Inferring the constants of a resin core from the expansion of copper-clad coupons

The in-plane and thickness expansion of a bonded laminate depend on the expansion coefficients and the elastic constants of its layers. If the constants of the copper are known, readings on coupons with different amounts of copper can be solved for those of the core. This section does so for a model of a copper-clad BT (bismaleimide–triazine) resin core and carries the errors of the readings through to the result.

The forward model

The layers are taken to be homogeneous, isotropic, linearly elastic and perfectly bonded, with constants that do not change over the temperature interval used. Layer i has Young's modulus E_i, Poisson ratio ν_i, linear expansion coefficient a_i and volume fraction V_i, which is also its share of the thickness. The stack is free of stress at a reference temperature and is warmed uniformly by ΔT. It is symmetric about its midplane, so it stays flat, and no external force acts on it. We consider the region far from the edges, where stress and strain are taken to depend on the thickness coordinate z alone. Tension is positive.

Free faces and equilibrium along z make the normal stress σ_zz zero in every layer. Bonding and flatness give all layers the same strain a_p ΔT in every in-plane direction, which defines the in-plane coefficient a_p. Each layer therefore carries an equal biaxial stress σ_i, and Hooke's law gives its in-plane strain and its thickness strain ε_i as

a_p ΔT = a_i ΔT + (1 − ν_i)σ_i/E_i,
ε_i = a_i ΔT − 2ν_i σ_i/E_i.   (1)

Define the biaxial modulus M_i = E_i/(1 − ν_i) and the Poisson factor k_i = 2ν_i/(1 − ν_i). The first line of (1) gives σ_i = M_i(a_p − a_i)ΔT. The net in-plane force vanishes, Σ V_i σ_i = 0, so

a_p = Σ V_i M_i a_i / Σ V_i M_i.   (2)

The thickness changes of the layers add, so the thickness coefficient a_z obeys a_z ΔT = Σ V_i ε_i. Inserting σ_i in the second line of (1) gives

a_z = Σ V_i [a_i + k_i(a_i − a_p)].   (3)

For positive ν_i, a layer that is held below its free in-plane expansion thus expands through its thickness by more than a_i ΔT.

The data

Three coupons have the same core, of thickness t_r = 800 µm, with a copper plane of thickness t on each face. Subscripts r and c denote resin and copper, and x = 2t/t_r = V_c/V_r measures the amount of copper. The readings below were made up for this exercise and rounded as data are. They refer to a small interval about 293 K.

Coupon    t (µm)    x    a_p (ppm/K)    a_z (ppm/K)
1    12    0.030    36.3    72.6
2    70    0.175    22.3    78.5
3    140    0.350    19.7    72.0

The errors of the readings, rounding included, are independent and have zero mean. Their standard deviations are s_p = 0.1 ppm/K in the plane and s_z = 0.5 ppm/K through the thickness. The layer thicknesses are taken as free of error. The task is to find a_r, E_r and ν_r with their standard errors. The core is assumed to be a single isotropic solid, and the values found belong to that model core.

For copper we use the compiled values a_c = 16.5 ppm/K (Kaye and Laby Online, NPL) and the room-temperature cubic constants C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa and C₄₄ = 75.7 GPa (listed by Blaschke). The planes are assumed to be aggregates of randomly oriented grains with these constants. Their bulk modulus is then B = (C₁₁ + 2C₁₂)/3 = 136.9 GPa, and their shear modulus G lies between the Reuss and Voigt bounds,

G_R = 5(C₁₁ − C₁₂)C₄₄/[4C₄₄ + 3(C₁₁ − C₁₂)] = 40.1 GPa,
G_V = (C₁₁ − C₁₂ + 3C₄₄)/5 = 54.8 GPa.

We assume that G is the mean of the two. The isotropic relations E = 9BG/(3B + G) and ν = (3B − 2G)/[2(3B + G)] give

M_c = 18BG/(3B + 4G) = 195 GPa,
k_c = 2(3B − 2G)/(3B + 4G) = 1.05.   (4)

Inversion

Measure all expansion coefficients from that of copper, writing u = a_p − a_c, w = a_z − a_c and D = a_r − a_c, and let m = M_r/M_c. With V_r = 1/(1 + x) and V_c = x/(1 + x), equation (2) becomes xu = m(D − u), or

u = D/g, where g = 1 + x/m.   (5)

Equation (3) becomes (1 + x)w = D + k_r(D − u) − k_c xu. Replacing xu by m(D − u) gives

(1 + x)w = D + κ(D − u), where κ = k_r − m k_c.   (6)

The readings therefore depend on the layer constants through a_c and the three numbers D, m and κ. The elastic constants of copper are not needed until these are converted to constants of the core:

a_r = a_c + D,   k_r = κ + m k_c,
ν_r = k_r/(2 + k_r),   E_r = 2mM_c/(2 + k_r).   (7)

One coupon supplies two readings for three unknowns, so at least two coupons are needed. By (5), 1/u = 1/D + x/(mD) is a straight line in x. Two coupons with x₁ < x₂ fix its intercept and slope, and hence

D = u₁u₂(x₂ − x₁)/(x₂u₂ − x₁u₁),
m = (x₂u₂ − x₁u₁)/(u₁ − u₂).   (8)

For positive u₁ and u₂, both D and m are positive if u₁ > u₂ and x₂u₂ > x₁u₁. Coupons 1 and 2 meet these conditions. One thickness reading then completes the solution through (6):

κ = [(1 + x₂)w₂ − D]/(D − u₂).   (9)

With u₁ = 19.8, u₂ = 5.8 and w₂ = 62.0 ppm/K, we find D = 39.6 ppm/K, m = 0.0301 and κ = 0.99. Equation (7) turns these into a_r = 56.1 ppm/K, ν_r = 0.337 and E_r = 3.88 GPa.

How the errors carry through

We work to first order in the errors and for now hold the copper constants fixed. An error δu changes 1/u by −δu/u². Differentiating (8) and using D/u = g and x₂ − x₁ = m(g₂ − g₁) gives

δD = (x₂g₁² δu₁ − x₁g₂² δu₂)/(x₂ − x₁),
δm/m = g₁g₂(g₂ δu₂ − g₁ δu₁)/[D(g₂ − g₁)].   (10)

For independent errors the variances of the terms add. Writing s(y) for the standard error of a quantity y, we have for D > 0

s(D) = s_p √(x₂²g₁⁴ + x₁²g₂⁴)/(x₂ − x₁),
s(m)/m = s_p g₁g₂ √(g₁² + g₂²)/[D(g₂ − g₁)].   (11)

Here g₁ = 2.00 and g₂ = 6.82, so s(D) = 1.1 ppm/K, which is 11 times the error of one in-plane reading, and s(m)/m = 5.1 %. The amplification arises because the copper reduces the mismatch D to D/g, and the inversion has to extrapolate back to x = 0.

Each reading in (10) moves D and m in opposite directions. Their covariance is s_p² times the sum of the products of corresponding coefficients, and division by the two standard errors gives the correlation coefficient

ρ = −(x₂g₁³ + x₁g₂³)/√[(x₂²g₁⁴ + x₁²g₂⁴)(g₁² + g₂²)] = -0.984.

A softer core that expands more therefore fits the in-plane readings almost as well as a stiffer core that expands less.

Differentiating (9) and (7) gives the remaining errors:

(D − u₂)δκ = (1 + x₂)δw₂ + κ δu₂ − (1 + κ)δD,   (12)

δk_r = δκ + k_c δm,   δν_r = 2δk_r/(2 + k_r)²,
δE_r/E_r = δm/m − δk_r/(2 + k_r).   (13)

Since δD, δm and δκ share the same readings, (10) and (12) must be inserted in (13), and the coefficients of δu₁, δu₂ and δw₂ collected, before the squares are added. This yields s(κ) = 0.068, s(ν_r) = 0.015 and s(E_r) = 0.11 GPa. The thickness reading contributes 6.5 % of the variance of κ. Most of the uncertainty in κ thus comes from the in-plane readings, although κ does not appear in (5).

Using all six readings

To include the other three readings we minimise χ², the sum of the squared differences between reading and model, each difference divided by its standard deviation. By (5) and (6), a small change δq = (δD, δm/m, δκ) of the parameters changes the model values of a coupon by

δu = δD/g + u(1 − 1/g) δm/m,
δw = [(1 + κ)δD − κ δu + (D − u)δκ]/(1 + x).   (14)

Insert the first line in the second and divide each line by s_p or s_z as appropriate. The coefficients of δq for the three coupons then form a matrix J with six rows and three columns. Let e be the column of the six differences, reading minus model, scaled in the same way. Minimising |e − J δq|² gives

δq = ΓJᵀe, where Γ = (JᵀJ)⁻¹.   (15)

The errors in e have the unit matrix as their covariance, so the covariance of δq is ΓJᵀJΓ = Γ. A derived quantity with δy = bᵀδq has variance bᵀΓb, and (13) supplies the coefficients b for ν_r and E_r.

We start from the three-reading solution and apply (15) twice, recomputing J and e for the second step. That step moves each parameter by less than a fifth of its standard error, and we stop there and use its Γ.

Quantity    Three readings    Six readings
a_r (ppm/K)    56.1 ± 1.1    55.1 ± 0.6
m    0.0301 ± 0.0015    0.0314 ± 0.0008
κ    0.99 ± 0.07    1.03 ± 0.04
ν_r    0.337 ± 0.015    0.347 ± 0.009
E_r (GPa)    3.88 ± 0.11    4.00 ± 0.06

Every standard error is reduced. The fitted modulus is positive and the Poisson ratio lies between −1 and 1/2, as elastic stability requires. In the linearised problem the fit removes three of the six independent error components, so the expected minimum of χ² is three. The value found is 1.9, and the readings are consistent with the model at their stated errors.

The plot below shows the six readings together with a_p and a_z from (5) and (6) against the copper thickness t, for the fitted constants and t_r = 800 µm. Both curves start from a_r = 55.1 ppm/K for the bare core, and a_p has fallen halfway to a_c = 16.5 ppm/K already at x = m, or t = 13 µm. The thickness coefficient first rises, because the copper holds the core below its free in-plane expansion, and then falls as copper takes up more of the stack.

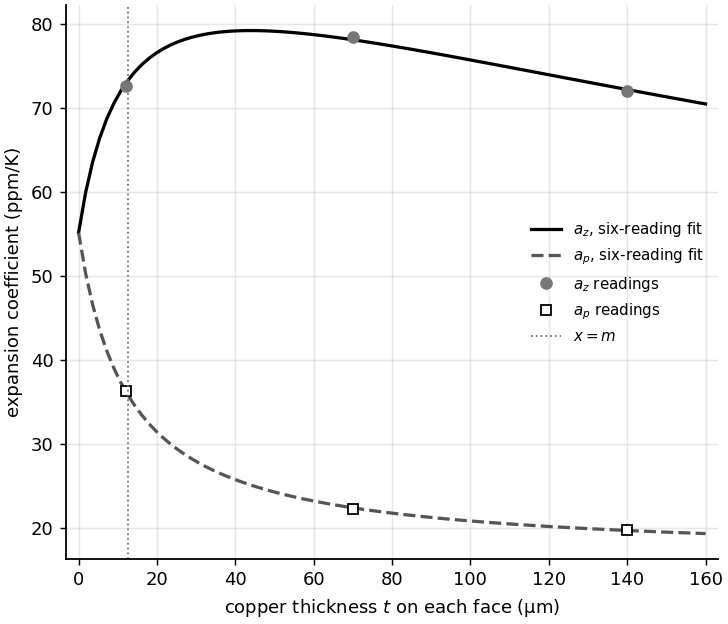

What thick planes determine

As x grows at fixed core constants, (5) and (6) give

xu → P = mD,   (1 + x)w → Q = (1 + κ)D.   (16)

In this limit the readings depend on two combinations of the three unknowns. A small change of D can be offset by changes of m and κ that keep P and Q fixed, and further thick coupons do not separate the three.

The effect at finite x follows on deleting the two rows of coupon 1 from J and recomputing Γ. The remaining coupons have x/m = 5.6 and 11. With δP/P = δD/D + δm/m and δQ/Q = δD/D + δκ/(1 + κ), their four readings give first-order relative errors of 2.8 % for P and 2.1 % for Q, against 14 % for D and 17 % for m. Leaving out the thinly clad coupon multiplies the standard error of a_r by 10. A set of coupons meant to yield the constants of the core separately should therefore include one with x comparable to m or smaller; coupon 1 has x/m = 0.95.

Errors in the copper constants

An error δa_c in the adopted expansion coefficient of copper is common to all the differences u and w, so its terms add with their signs. Setting δu₁ = δu₂ = −δa_c in (10) and using δa_r = δa_c + δD gives, for the three-reading solution,

δa_r = (x₁x₂/m²) δa_c,   δm/m = −g₁g₂ δa_c/D.   (17)

An assumed error of +0.1 ppm/K in a_c shifts a_r by 0.58 ppm/K and lowers m by 3.4 %.

An error in the shear modulus of copper leaves D, m, κ and χ² unchanged, because M_c and k_c do not enter the fit of (5) and (6). The readings cannot reveal such an error, and it does not affect a_r. It reaches E_r and ν_r through (7). By (4), M_c rises and k_c falls with increasing G, so the extremes occur at the two bounds. From G_R to G_V, the six-reading value of ν_r goes from 0.3479 to 0.3465, a change smaller than its standard error, while E_r goes from 3.55 to 4.40 GPa. Half of this range is 7.0 times the standard error of E_r from the readings. For the given a_c, more precise readings would therefore sharpen a_r and ν_r, whereas a sharper E_r first requires a better value for the biaxial modulus of the copper planes.